# Inductive-loop criterion for two-step copper deposition

## Statement

Copper(II) is reduced in two irreversible one-electron steps through adsorbed copper(I):

$$\mathrm{Cu^{2+}+e^-\to Cu(I)_{ads}},\quad r_1=k_1(1-q);\qquad \mathrm{Cu(I)_{ads}+e^-\to Cu},\quad r_2=k_2q .$$

Here $q$ is the fraction of sites holding Cu(I), and $G$ is the site density in moles per area. The $k_n$ have the unit of a rate per area; $k_1$ contains the Cu(II) concentration, which is held constant.

Conventions: the overpotential $\eta$ and the current density $j$ are counted positive in the cathodic direction. The Tafel coefficients are $b_n=\mathrm d\ln k_n/\mathrm d\eta>0$. Perturbations vary as $e^{i\omega t}$ with $\omega>0$, and the faradaic admittance is $Y=\delta j/\delta\eta$. A response is called inductive when $\operatorname{Im}(1/Y)>0$, which is the same as $\operatorname{Im}Y<0$.

**Admittance.** At a steady state with $r_1=r_2=r$,

$$Y=Fr\left[b_1+b_2+\frac{(k_2-k_1)(b_1-b_2)}{k_1+k_2+i\omega G}\right].$$

**Criterion.** The faradaic response is inductive if and only if $(k_2-k_1)(b_1-b_2)>0$. With a slow first electron transfer, meaning $k_1<k_2$, this becomes $b_1>b_2$.

**With a double layer.** If a constant capacitance $C$ per area lies in parallel, the total response is inductive at some frequency if and only if

$$FrG(k_2-k_1)(b_1-b_2)>C(k_1+k_2)^2 .$$

**With a drifting surface.** Let an additive residue block the free area at a constant relative rate $v$ during a record of one period. With excitation $V\cos\omega t$, steady current density $j_0$ and $\kappa=v/\omega$, the recorded admittance is

$$Y_{\rm rec}=(1-\pi\kappa)Y-i\kappa\left(\frac{2j_0}{V}+\frac{Y^*}{2}\right).$$

The term in $j_0/V$ has the inductive sign for $v>0$ and $V>0$, whatever the signs of $k_2-k_1$ and $b_1-b_2$.

## Model cell

The model describes a nominally additive-free acid copper sulfate bath with a slow first electron transfer, into which a trace of additive has been carried. The temperature is 298 K, and $b_n=\alpha_nF/(RT)$.

| Quantity | Value | Status |
|---|---|---|
| $k_1$ | 6 × 10⁻⁴ mol m$^{-2}$ s$^{-1}$ | assumed |
| $k_2$ | 6 × 10⁻³ mol m$^{-2}$ s$^{-1}$ | assumed |
| $\alpha_1$ | 0.4 | assumed |
| $\alpha_2$ | 0.6 | assumed |
| $G$ | 2.5 × 10⁻⁵ mol m$^{-2}$ | assumed |
| $v$ | 10⁻⁵ s$^{-1}$ | assumed |
| Amplitude $V$ | 2 mV | given |
| Period $2\pi/\omega$ | 10 s | given |

The steady current density is $j_0=2Fr=$ 10.5 mA cm$^{-2}$. The record contains the faradaic current; the charging current and the ohmic drop have been removed.

The task is to find $b_1-b_2$ from the imaginary part of the recorded admittance, with $k_1$, $k_2$ and $G$ known, and to decide whether the Cu(I) relaxation is inductive.

## Wrong attempt

> **This attempt is wrong. Its answer must not be used.**
>
> The record gives $\operatorname{Im}Y_{\rm rec}=$ −0.891 S m$^{-2}$. The sign is inductive. The bath is additive-free, so the relaxing quantity is the Cu(I) coverage, and
>
> $$\operatorname{Im}Y_{\rm rec}=\operatorname{Im}Y=-Fr\,\frac{(k_2-k_1)(b_1-b_2)\,\omega G}{(k_1+k_2)^2+\omega^2G^2}.$$
>
> Solving for the difference of the Tafel coefficients gives
>
> $$b_1-b_2=-\operatorname{Im}Y_{\rm rec}\,\frac{(k_1+k_2)^2+\omega^2G^2}{Fr(k_2-k_1)\,\omega G}=$$
>
> 8.69 V$^{-1}$. Since $k_2>k_1$ and $b_1>b_2$, the Cu(I) relaxation is inductive.

## Symptom

A linear, stationary electrode has an admittance that depends on neither the size nor the sign of the excitation. The record is repeated with doubled amplitude and with reversed sign. Each repetition starts from the same free area and has the same $v$. The attempt's formula then gives:

| $V$ / mV | $\operatorname{Im}Y_{\rm rec}$ / S m$^{-2}$ | Inferred $b_1-b_2$ / V$^{-1}$ |
|---|---|---|
| 2.0 | −0.891 | 8.69 |
| 4.0 | −0.0531 | 0.519 |
| -2.0 | 2.46 | −24.0 |

Reversing the excitation turns an apparently inductive electrode into an apparently capacitive one. Within linear response, no value of $b_1-b_2$ can do this, because $Y$ contains no $V$.

## Faulty line

The faulty line is $\operatorname{Im}Y_{\rm rec}=\operatorname{Im}Y$. It assigns the whole imaginary part to Cu(I), although the free area changes during the record. The inversion that follows it is algebraically correct, but it is applied to the wrong quantity.

## Mended derivation

### The Cu(I) relaxation

The site balance and the current density are

$$G\frac{\mathrm dq}{\mathrm dt}=r_1-r_2,\qquad j=F(r_1+r_2).$$

At steady state $q=k_1/(k_1+k_2)$ and $r=k_1k_2/(k_1+k_2)$. To first order in the perturbation,

$$\delta r_1=rb_1\,\delta\eta-k_1\,\delta q,\qquad \delta r_2=rb_2\,\delta\eta+k_2\,\delta q .$$

Inserting these into the site balance gives

$$\delta q=\frac{r(b_1-b_2)}{k_1+k_2+i\omega G}\,\delta\eta .$$

The current perturbation is $\delta j=F[r(b_1+b_2)\,\delta\eta+(k_2-k_1)\,\delta q]$. Substituting $\delta q$ yields the stated admittance.

Its imaginary part is

$$\operatorname{Im}Y=-Fr\,\frac{(k_2-k_1)(b_1-b_2)\,\omega G}{(k_1+k_2)^2+\omega^2G^2}.$$

All factors other than the two differences are positive. Since $\operatorname{Im}(1/Y)=-\operatorname{Im}Y/|Y|^2$, the criterion follows.

The sign has a direct meaning. If $b_1>b_2$, a cathodic step raises $q$. If also $k_2>k_1$, the added Cu(I) speeds up the second step by more than it slows the first. The current therefore continues to rise after the step, and this delayed rise is the inductive response.

As a check, the zero-frequency limit is

$$Y(0)=2Fr\,\frac{k_2b_1+k_1b_2}{k_1+k_2},$$

which equals the slope of the steady current density $2Fk_1k_2/(k_1+k_2)$ with respect to $\eta$.

### The parallel capacitance

Adding $i\omega C$ to $Y$ gives the total imaginary part

$$\omega\left[C-\frac{FrG(k_2-k_1)(b_1-b_2)}{(k_1+k_2)^2+\omega^2G^2}\right].$$

If the product of differences is positive, the bracket increases with $\omega$, so it is negative at some frequency exactly when its limit at $\omega\to0$ is negative. If the product is zero or negative, the bracket is never negative for $C\ge0$. This proves the condition with a double layer.

### The drifting area

The residue is taken to cover patches that then carry no current, while $q$ and the rates on the free patches stay unchanged. Currents are referred to the area free at the start of the record. After the starting transient of $q$ has decayed, the current density is

$$j(t)=(1-vt)\left[j_0+V\operatorname{Re}\!\left(Ye^{i\omega t}\right)\right].$$

The recorded admittance is the Fourier component over one period,

$$Y_{\rm rec}=\frac{\omega}{\pi V}\int_0^{2\pi/\omega}j(t)\,e^{-i\omega t}\,\mathrm dt .$$

Without drift this returns $Y$, because the constant $j_0$ integrates to zero. With drift, three integrals over the same period are needed:

$$\int t\,e^{-i\omega t}\,\mathrm dt=\frac{2\pi i}{\omega^2},\qquad \int t\,\mathrm dt=\frac{2\pi^2}{\omega^2},\qquad \int t\,e^{-2i\omega t}\,\mathrm dt=\frac{\pi i}{\omega^2}.$$

The first multiplies $-vj_0$, the second $-vVY/2$ and the third $-vVY^*/2$. Their sum, multiplied by $\omega/(\pi V)$, gives the stated drift formula.

### Removing the drift

Let $Y_+$ and $Y_-$ be the recorded admittances for excitations $V$ and $-V$, each divided by its own signed amplitude. The term in $j_0/V$ changes sign between them, so

$$\kappa=\frac{iV(Y_+-Y_-)}{4j_0},\qquad M=\frac{Y_++Y_-}{2}=(1-\pi\kappa)Y-\frac{i\kappa}{2}Y^* .$$

Separating real and imaginary parts of $M$ and eliminating $\operatorname{Re}Y$ gives

$$\operatorname{Im}Y=\frac{(1-\pi\kappa)\operatorname{Im}M+\tfrac12\kappa\operatorname{Re}M}{(1-\pi\kappa)^2-\tfrac14\kappa^2}.$$

For the model cell this yields $\operatorname{Im}Y=$ 0.798 S m$^{-2}$. The inversion used in the attempt, now applied to this value, gives $b_1-b_2=$ −7.79 V$^{-1}$. This agrees with the difference set by the assumed $\alpha_1$ and $\alpha_2$. Since $k_2>k_1$ and $b_1<b_2$, **the Cu(I) relaxation in the model cell is capacitive**.

## Size of the error

Subtracting the true difference from the inferred one gives

$$\Delta(b_1-b_2)=\frac{(k_1+k_2)^2+\omega^2G^2}{Fr(k_2-k_1)\,\omega G}\;\kappa\left(\frac{2j_0}{V}+\frac{\operatorname{Re}Y}{2}+\pi\operatorname{Im}Y\right).$$

In the model cell the error is 16.5 V$^{-1}$, which exceeds the magnitude of the true difference and reverses its sign. The term in $j_0/V$ contributes 16.3 V$^{-1}$ of it. With $j_0=2Fr$ this term becomes

$$\frac{4v\left[(k_1+k_2)^2+\omega^2G^2\right]}{V(k_2-k_1)\,\omega^2G}.$$

It is proportional to the drift rate and inversely proportional to the amplitude.

The inferred sign turns from capacitive to inductive when the drift rate passes

$$v_0=\frac{\omega\operatorname{Im}Y}{2j_0/V+\tfrac12\operatorname{Re}Y+\pi\operatorname{Im}Y}=$$

4.73 × 10⁻⁶ s$^{-1}$. At this rate the residue blocks 0.00473 % of the free area during one record. At the assumed rate it blocks 0.0100 %, enough to produce the wrong verdict.

Compared with the true $b_1-b_2$, the value inferred by the attempt's formula is too high for positive $V$ and too low for reversed excitation, and the gap widens as the drift rate $v$ grows. The inferred values are plotted for amplitudes of 2 mV and 4 mV and for the smaller amplitude with reversed sign, with the period held at 10 s and the other parameters at their model-cell values. Doubling the amplitude moves the false change of sign to a higher drift rate, while the reversed excitation never produces one.

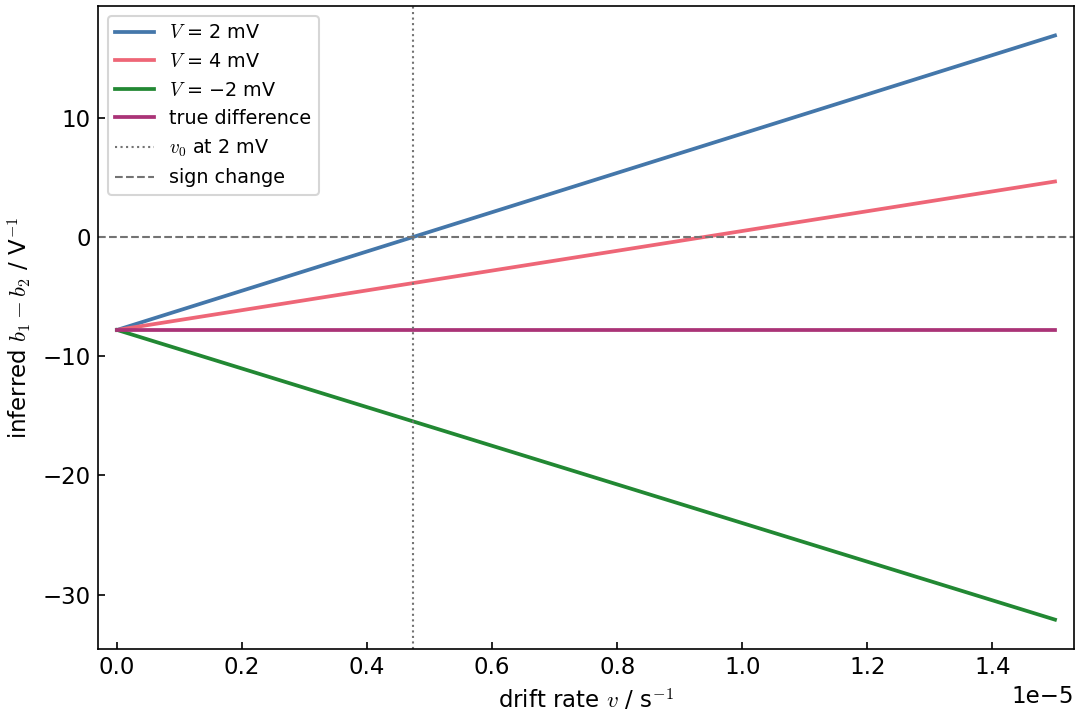

